## Decoherence time of two frozen Gaussians

In a superposition of two electronic states, the nuclear wave packet attached to each state moves under its own force. The packets separate in phase space, and their overlap, which multiplies the electronic coherence, falls. We derive the initial fall from the widths of the packets and the difference of the forces at the launch point.

### Premises and conventions

The nuclei have $N$ coordinates $x=(x_1,\dots,x_N)$ with masses $M_n$. Two adiabatic electronic states $\phi_j(r;x)$, $j=1,2$, are orthonormal in the electronic coordinates $r$ at each $x$. Their energies $V_j(x)$ are smooth, and the forces are $F_{jn}=-\partial V_j/\partial x_n$. The symbol $\Delta$ means the value on surface 1 minus the value on surface 2, and $U=V_1-V_2$ is the energy gap.

**Premise 1: uncoupled surfaces.** The two states are nondegenerate in the region occupied by the packets, and the non-adiabatic couplings are set to zero during the interval considered. The nuclear motion on surface $j$ then has the Hamiltonian

$$
H_j=-\sum_n\frac{\hbar^2}{2M_n}\frac{\partial^2}{\partial x_n^2}+V_j(x).
$$

**Premise 2: common launch.** At $t=0$ both electronic states carry the same normalized Gaussian $\chi_0$, with centre $x^0$, mean momentum $p^0$ and width parameters $a_n>0$. The total wave function is

$$
\Psi(r,x,t)=c_1\,\chi_1(x,t)\,\phi_1(r;x)+c_2\,\chi_2(x,t)\,\phi_2(r;x),
\tag{1}
$$

with $\chi_1(x,0)=\chi_2(x,0)=\chi_0(x)$ and constant amplitudes obeying $|c_1|^2+|c_2|^2=1$.

**Premise 3: frozen Gaussians.** Each packet keeps its initial shape,

$$
\chi_j=e^{i\gamma_j/\hbar}\prod_n\left(\frac{a_n}{\pi}\right)^{1/4}
\exp\left[-\frac{a_n}{2}(x_n-q_{jn})^2+\frac{i}{\hbar}p_{jn}(x_n-q_{jn})\right],
\tag{2}
$$

where $\gamma_j(t)$ is a real phase. The centres follow Newton's equations on their own surfaces,

$$
\dot q_{jn}=\frac{p_{jn}}{M_n},\qquad \dot p_{jn}=F_{jn}(q_j),\qquad q_j(0)=x^0,\quad p_j(0)=p^0 .
\tag{3}
$$

In this convention the amplitude falls as $e^{-a_nx^2/2}$ and the probability density as $e^{-a_nx^2}$. The variances of position and momentum are therefore

$$
\sigma_{x,n}^2=\frac{1}{2a_n},\qquad \sigma_{p,n}^2=\frac{\hbar^2a_n}{2}.
\tag{4}
$$

### The overlap measures the coherence

Define the electronic density matrix in the adiabatic representation by integrating out the nuclear coordinates of the two components in Eq. (1):

$$
\rho_{jk}(t)=c_jc_k^*\int\chi_j\,\chi_k^*\,d^Nx .
$$

Both packets are normalized, so the populations $\rho_{jj}=|c_j|^2$ are constant. The off-diagonal element is

$$
\rho_{12}(t)=c_1c_2^*\,J(t),\qquad J(t)=\langle\chi_2(t)|\chi_1(t)\rangle ,
\tag{5}
$$

and premise 2 gives $J(0)=1$. Adding the squared moduli of the four elements and using $(|c_1|^2+|c_2|^2)^2=1$ gives the purity,

$$
\operatorname{Tr}\rho^2=1-2|c_1|^2|c_2|^2\left(1-|J|^2\right).
$$

The electronic state is pure at $|J|=1$ and is an incoherent mixture of the two states at $J=0$. The phase of $J$ does not enter the purity, so we define the decoherence time $\tau$ through the modulus:

$$
\ln|J(t)|=-\frac{t^2}{2\tau^2}+O(t^3).
\tag{6}
$$

The next two steps show that the expansion has this form and determine $\tau$.

### Overlap of two Gaussians of equal width

The packets in Eq. (2) are products, so $J$ is $e^{i\Delta\gamma/\hbar}$ times a product of one-dimensional integrals. Take one coordinate and drop its index. Introduce the means $\bar q=(q_1+q_2)/2$ and $\bar p=(p_1+p_2)/2$, and put $y=x-\bar q$. Then $x-q_1=y-\Delta q/2$ and $x-q_2=y+\Delta q/2$.

In the sum of the two squares the terms linear in $y$ cancel, and the real part of the exponent of $\chi_2^*\chi_1$ becomes

$$
-\frac a2\left[\left(y-\frac{\Delta q}{2}\right)^2+\left(y+\frac{\Delta q}{2}\right)^2\right]=-ay^2-\frac{a\,\Delta q^2}{4}.
$$

Complex conjugation reverses the sign of $p_2$, so the imaginary part is

$$
\frac1\hbar\left[p_1\left(y-\frac{\Delta q}{2}\right)-p_2\left(y+\frac{\Delta q}{2}\right)\right]=\frac{\Delta p\,y-\bar p\,\Delta q}{\hbar}.
$$

The remaining integral over $y$ is the Fourier transform of a Gaussian,

$$
\sqrt{\frac a\pi}\int_{-\infty}^{\infty}e^{-ay^2+iky}\,dy=e^{-k^2/(4a)},
$$

taken at $k=\Delta p/\hbar$. One coordinate thus contributes the factor

$$
\exp\left[-\frac{a\,\Delta q^2}{4}-\frac{\Delta p^2}{4a\hbar^2}-\frac{i\,\bar p\,\Delta q}{\hbar}\right].
$$

On multiplying these factors and taking the modulus, all phases drop out:

$$
-\ln|J(t)|=\sum_n\left[\frac{a_n\,\Delta q_n(t)^2}{4}+\frac{\Delta p_n(t)^2}{4a_n\hbar^2}\right].
\tag{7}
$$

No expansion in time has been made in Eq. (7). Each term is non-negative, so separation in position and separation in momentum both reduce the overlap.

### Short-time expansion

From here on $\Delta F_n$ denotes the force difference at the launch point,

$$
\Delta F_n=F_{1n}(x^0)-F_{2n}(x^0)=-\left.\frac{\partial U}{\partial x_n}\right|_{x^0}.
$$

The Taylor series of the solution of Eq. (3) begins

$$
q_{jn}(t)=x_n^0+\frac{p_n^0}{M_n}t+\frac{F_{jn}(x^0)}{2M_n}t^2+O(t^3),
$$

$$
p_{jn}(t)=p_n^0+F_{jn}(x^0)\,t+\frac12\dot F_{jn}\,t^2+O(t^3),
$$

where the chain rule gives $\dot F_{jn}=\sum_m(\partial F_{jn}/\partial x_m)\,p_m^0/M_m$, evaluated at $x^0$. The initial position and momentum are common to the two surfaces and cancel in the differences:

$$
\Delta q_n=\frac{\Delta F_n}{2M_n}t^2+O(t^3),\qquad
\Delta p_n=\Delta F_n\,t+\frac12\Delta\dot F_n\,t^2+O(t^3).
\tag{8}
$$

The momenta separate at first order in time and the positions at second order. The position term of Eq. (7) consequently starts as $a_n(\Delta F_n)^2t^4/(16M_n^2)$, and the terms of order $t^2$ and $t^3$ come from the momentum term:

$$
-\ln|J(t)|=t^2\sum_n\frac{(\Delta F_n)^2}{4a_n\hbar^2}+t^3\sum_n\frac{\Delta F_n\,\Delta\dot F_n}{4a_n\hbar^2}+O(t^4).
\tag{9}
$$

The cubic term vanishes if the packets start at rest, or if the force difference is independent of position. Keeping the leading term and comparing with Eq. (6), we obtain

$$
\boxed{\;|J(t)|\simeq\exp\left[-t^2\sum_n\frac{(\Delta F_n)^2}{4a_n\hbar^2}\right]=e^{-t^2/(2\tau^2)},\qquad
\frac1{\tau^2}=\sum_n\frac{(\Delta F_n)^2}{2a_n\hbar^2}\;}
\tag{10}
$$

Equation (10) holds under premises 1 to 3, to second order in $t$ in the exponent. The time $\tau$ is finite if at least one $\Delta F_n$ is nonzero. In this convention the Gaussian falls to $e^{-1/2}$ at $t=\tau$ and to $e^{-1}$ at $t=\sqrt2\,\tau$.

A force common to both surfaces does not affect $\tau$, and at fixed $a_n$ neither do the masses or the launch momentum. The coordinates combine as $\tau^{-2}=\sum_n\tau_n^{-2}$, where Eq. (4) gives

$$
\tau_n=\frac{2\sigma_{p,n}}{|\Delta F_n|}.
$$

Thus $\tau_n$ is the time in which the force difference, held constant, separates the mean momenta by twice the momentum spread. A packet that is narrower in position is broader in momentum and has a longer $\tau_n$.

### Comparison with Schrödinger propagation

To find the effect of freezing the widths, keep premises 1 and 2 and replace premise 3 by $\chi_j(t)=e^{-iH_jt/\hbar}\chi_0$. Angle brackets now denote expectation values in $\chi_0$, and those occurring in the expansion through third order are taken to be finite. Since $H_1-H_2=U$, expanding both exponentials gives

$$
J=\left\langle e^{iH_2t/\hbar}e^{-iH_1t/\hbar}\right\rangle
=1-\frac{it}{\hbar}\langle U\rangle-\frac{t^2}{2\hbar^2}\left\langle H_2^2-2H_2H_1+H_1^2\right\rangle+O(t^3).
$$

The operator in the quadratic term equals $U^2+[H_1,H_2]$. The commutator of two Hermitian operators has an imaginary expectation value, so it does not contribute to $|J|^2$ at order $t^2$. Adding the squares of the real and imaginary parts leaves

$$
|J|^2=1-\frac{\sigma_U^2t^2}{\hbar^2}+O(t^3),\qquad \sigma_U^2=\langle U^2\rangle-\langle U\rangle^2 .
\tag{11}
$$

Taking half the logarithm and comparing with Eq. (6) shows that Schrödinger propagation has the decoherence time $\hbar/\sigma_U$.

Let the gap be quadratic in the displacements $y_n=x_n-x_n^0$, with a symmetric curvature matrix $K$:

$$
U=U_0-\sum_n\Delta F_n\,y_n+\frac12\sum_{m,n}K_{mn}\,y_my_n .
$$

In the density $|\chi_0|^2$ the $y_n$ are independent Gaussian variables with zero mean and variance $1/(2a_n)$. Odd moments vanish, so the linear and quadratic parts of $U$ are uncorrelated and their variances add. By Wick's theorem a fourth moment is the sum of its three pairings. One pairing cancels against the squared mean, and the other two each contribute $\frac14\sum_{m,n}K_{mn}^2\langle y_m^2\rangle\langle y_n^2\rangle$. Hence

$$
\frac{\sigma_U^2}{\hbar^2}=\sum_n\frac{(\Delta F_n)^2}{2a_n\hbar^2}+\sum_{m,n}\frac{K_{mn}^2}{8a_ma_n\hbar^2}.
\tag{12}
$$

The first sum is $1/\tau^2$ of Eq. (10). For a linear gap, frozen Gaussians therefore reproduce the $t^2$ coefficient of Schrödinger propagation, even when the individual surfaces are anharmonic. For a quadratic gap the second sum is positive, and Eq. (10) overestimates the decoherence time. The ratio of the second sum to the first is the relative correction to $1/\tau^2$.

### Harmonic surfaces: widths and time range

The widths have so far been free parameters of the initial state. They become definite for two harmonic surfaces with equal frequencies and displaced minima,

$$
V_1=\frac12\sum_nM_n\omega_n^2x_n^2,\qquad
V_2=\frac12\sum_nM_n\omega_n^2\left[(x_n-d_n)^2-d_n^2\right]-U_0 ,
\tag{13}
$$

when $\chi_0$ is the vibrational ground state of surface 1. Then $x^0=p^0=0$ and $a_n=M_n\omega_n/\hbar$. The gap $U=U_0+\sum_nM_n\omega_n^2d_nx_n$ is linear, with $\Delta F_n=-M_n\omega_n^2d_n$.

For these surfaces premise 3 follows from the Schrödinger equation. For one coordinate on either surface, put $z=x-q$ and differentiate Eq. (2):

$$
\frac{i\hbar\,\partial_t\chi}{\chi}=(i\hbar a\dot q-\dot p)\,z+p\dot q-\dot\gamma ,
$$

$$
\frac{H\chi}{\chi}=\left(\frac{M\omega^2}{2}-\frac{\hbar^2a^2}{2M}\right)z^2+\left(\frac{i\hbar ap}{M}-F(q)\right)z+\frac{p^2+\hbar^2a}{2M}+V(q).
$$

The $z^2$ term vanishes for $a=M\omega/\hbar$. Equating the terms linear in $z$ gives Eq. (3), and the constant terms fix $\dot\gamma$. Equation (7) therefore gives the Schrödinger overlap for this model at all times.

The packet on surface 1 stays at rest. The packet on surface 2 has $q_{2n}=d_n(1-\cos\omega_nt)$ and $p_{2n}=M_n\omega_nd_n\sin\omega_nt$. Define the Huang–Rhys factors $S_n=M_n\omega_nd_n^2/(2\hbar)$ and insert the trajectories into Eq. (7):

$$
-\ln|J|=\sum_n\frac{S_n}{2}\left[(1-\cos\omega_nt)^2+\sin^2\omega_nt\right]=\sum_nS_n(1-\cos\omega_nt).
\tag{14}
$$

The first term in the bracket is the position term and the second is the momentum term. Expanding the cosine gives

$$
\frac1{\tau^2}=\sum_nS_n\omega_n^2 ,
\tag{15}
$$

which also follows on inserting $a_n$ and $\Delta F_n$ into Eq. (10).

For real $u$, Taylor's theorem gives $u^2/2-u^4/24\le1-\cos u\le u^2/2$. Applied to each mode in Eq. (14), this yields

$$
0\le\ln|J(t)|+\frac{t^2}{2\tau^2}\le\epsilon\left(\frac t\tau\right)^4,\qquad
\epsilon=\frac{\tau^4}{24}\sum_nS_n\omega_n^4 .
\tag{16}
$$

The Gaussian of Eq. (10) is thus a lower bound on $|J|$ in this model, and at $t=\tau$ the overlap exceeds it by a factor of at most $e^{\epsilon}$. The condition $\epsilon\ll1$ ensures that the short-time form describes the decay up to $t=\tau$. For a single mode $\epsilon=1/(24S)$, so a large Huang–Rhys factor meets this condition.

Finally, replace $\chi_0$ by the thermal mixture of the vibrational states of surface 1 at temperature $T$. The coherence in Eq. (5) then contains the thermal average of $J$. The steps leading to Eq. (11) are unchanged when the brackets denote that average.

A mode with $v$ quanta has $\langle x_n\rangle=0$ and $\langle x_n^2\rangle=(2v+1)/(2a_n)$. The Boltzmann average of $2v+1$ is $\coth(\hbar\omega_n/2k_BT)$. The modes are independent and the gap is linear, so

$$
\frac1{\tau_T^2}=\sum_n\frac{(\Delta F_n)^2}{2a_n\hbar^2}\coth\frac{\hbar\omega_n}{2k_BT}.
\tag{17}
$$

This is Eq. (10) with $a_n$ replaced by $a_n\tanh(\hbar\omega_n/2k_BT)$. Since the hyperbolic cotangent of a positive argument exceeds one, $\tau_T<\tau$.

### Numerical illustration: p to s relaxation of a trapped electron

Consider a model of an electron trapped at a vacancy in a gate oxide. Surface 1 belongs to a single nondegenerate p-like excited state, and surface 2 to the s-like ground state. The nuclei start in the vibrational ground state of surface 1. At $t=0$ part of the electronic amplitude is transferred to the s-like state without changing the nuclear packet, as in premise 2, and the surfaces are uncoupled afterwards.

The surfaces have the form of Eq. (13), with an assumed gap $U_0$ of 2 eV at the launch point. There are three modes, A, B and C, each with an assumed effective mass of 16 amu. Their quanta and force differences are also assumed, so all results below are properties of the model. The last column is the share $\tau^2/\tau_n^2$ of each mode in $1/\tau^2$.

| Mode | Assumed $\hbar\omega_n$ (meV) | Assumed $\lvert\Delta F_n\rvert$ (eV/Å) | $a_n$ (Å⁻²) | $S_n$ | $\tau_n$ (fs) | Share (%) |
|---|---|---|---|---|---|---|
| A | 20 | 0.5 | 76.6 | 4.08 | 16.3 | 5.0 |
| B | 50 | 2 | 191 | 4.18 | 6.44 | 31.7 |
| C | 100 | 4 | 383 | 2.09 | 4.55 | 63.4 |

Equation (10) gives a decoherence time $\tau$ of **3.62 fs**. Mode C has the smallest Huang–Rhys factor but the largest share, because Eq. (15) weights each factor by the squared frequency.

By Eq. (12) the gap has a standard deviation $\sigma_U$ of 0.182 eV in either packet. At the centre of packet 1 the gap is $U_0$, and at the centre of packet 2 it is $U_0+\sum_nM_n\omega_n^2d_n^2(1-\cos\omega_nt)\ge U_0$. Both centres therefore stay at least 11 standard deviations from the degeneracy excluded by premise 1.

The parameter $\epsilon$ of Eq. (16) is 0.0090, so the overlap exceeds the Gaussian by less than one percent up to $t=\tau$. The two expressions compare as follows.

| $t/\tau$ | $t$ (fs) | $\lvert J\rvert$ from Eq. (10) | $\lvert J\rvert$ from Eq. (14) |
|---|---|---|---|
| 1/2 | 1.81 | 0.8825 | 0.8830 |
| 1 | 3.62 | 0.6065 | 0.6120 |
| 2 | 7.25 | 0.1353 | 0.1556 |
| 3 | 10.9 | 0.0111 | 0.0218 |

Equation (14) reaches $e^{-1/2}$ at 3.66 fs. At $t=\tau$ the position term supplies 5.3 percent of $-\ln|J|$, so most of the loss of overlap comes from the separation of the momenta. For a thermal initial state at 300 K, Eq. (17) shortens the decoherence time of the p–s superposition from 3.62 fs to 3.28 fs.

The overlap $|J|$ for the three modes of the table, launched from the vibrational ground state, is plotted against time on a logarithmic vertical axis, together with the momentum and position factors whose product is the full result of Eq. (14). Up to $\tau$ = 3.62 fs the position factor stays close to one, and the Gaussian of Eq. (10) is almost indistinguishable from the full result. At later times the separation in position also matters, and the Gaussian falls visibly below the full result, on the side required by Eq. (16).

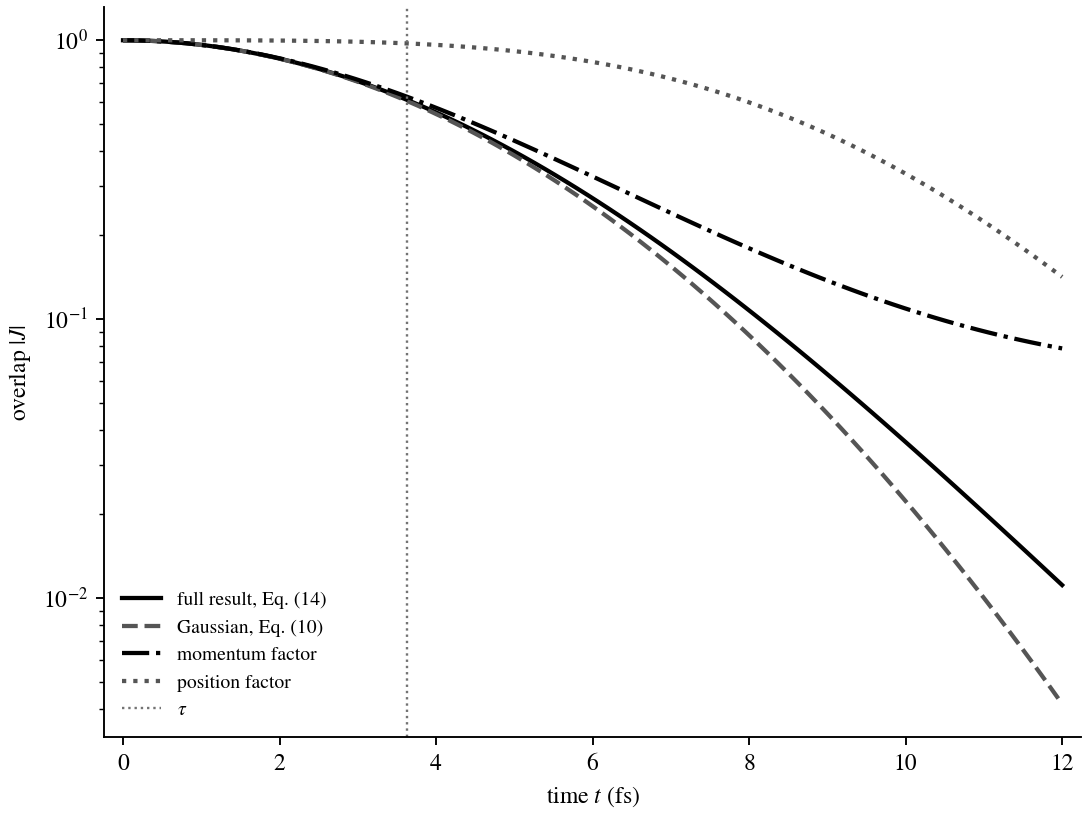

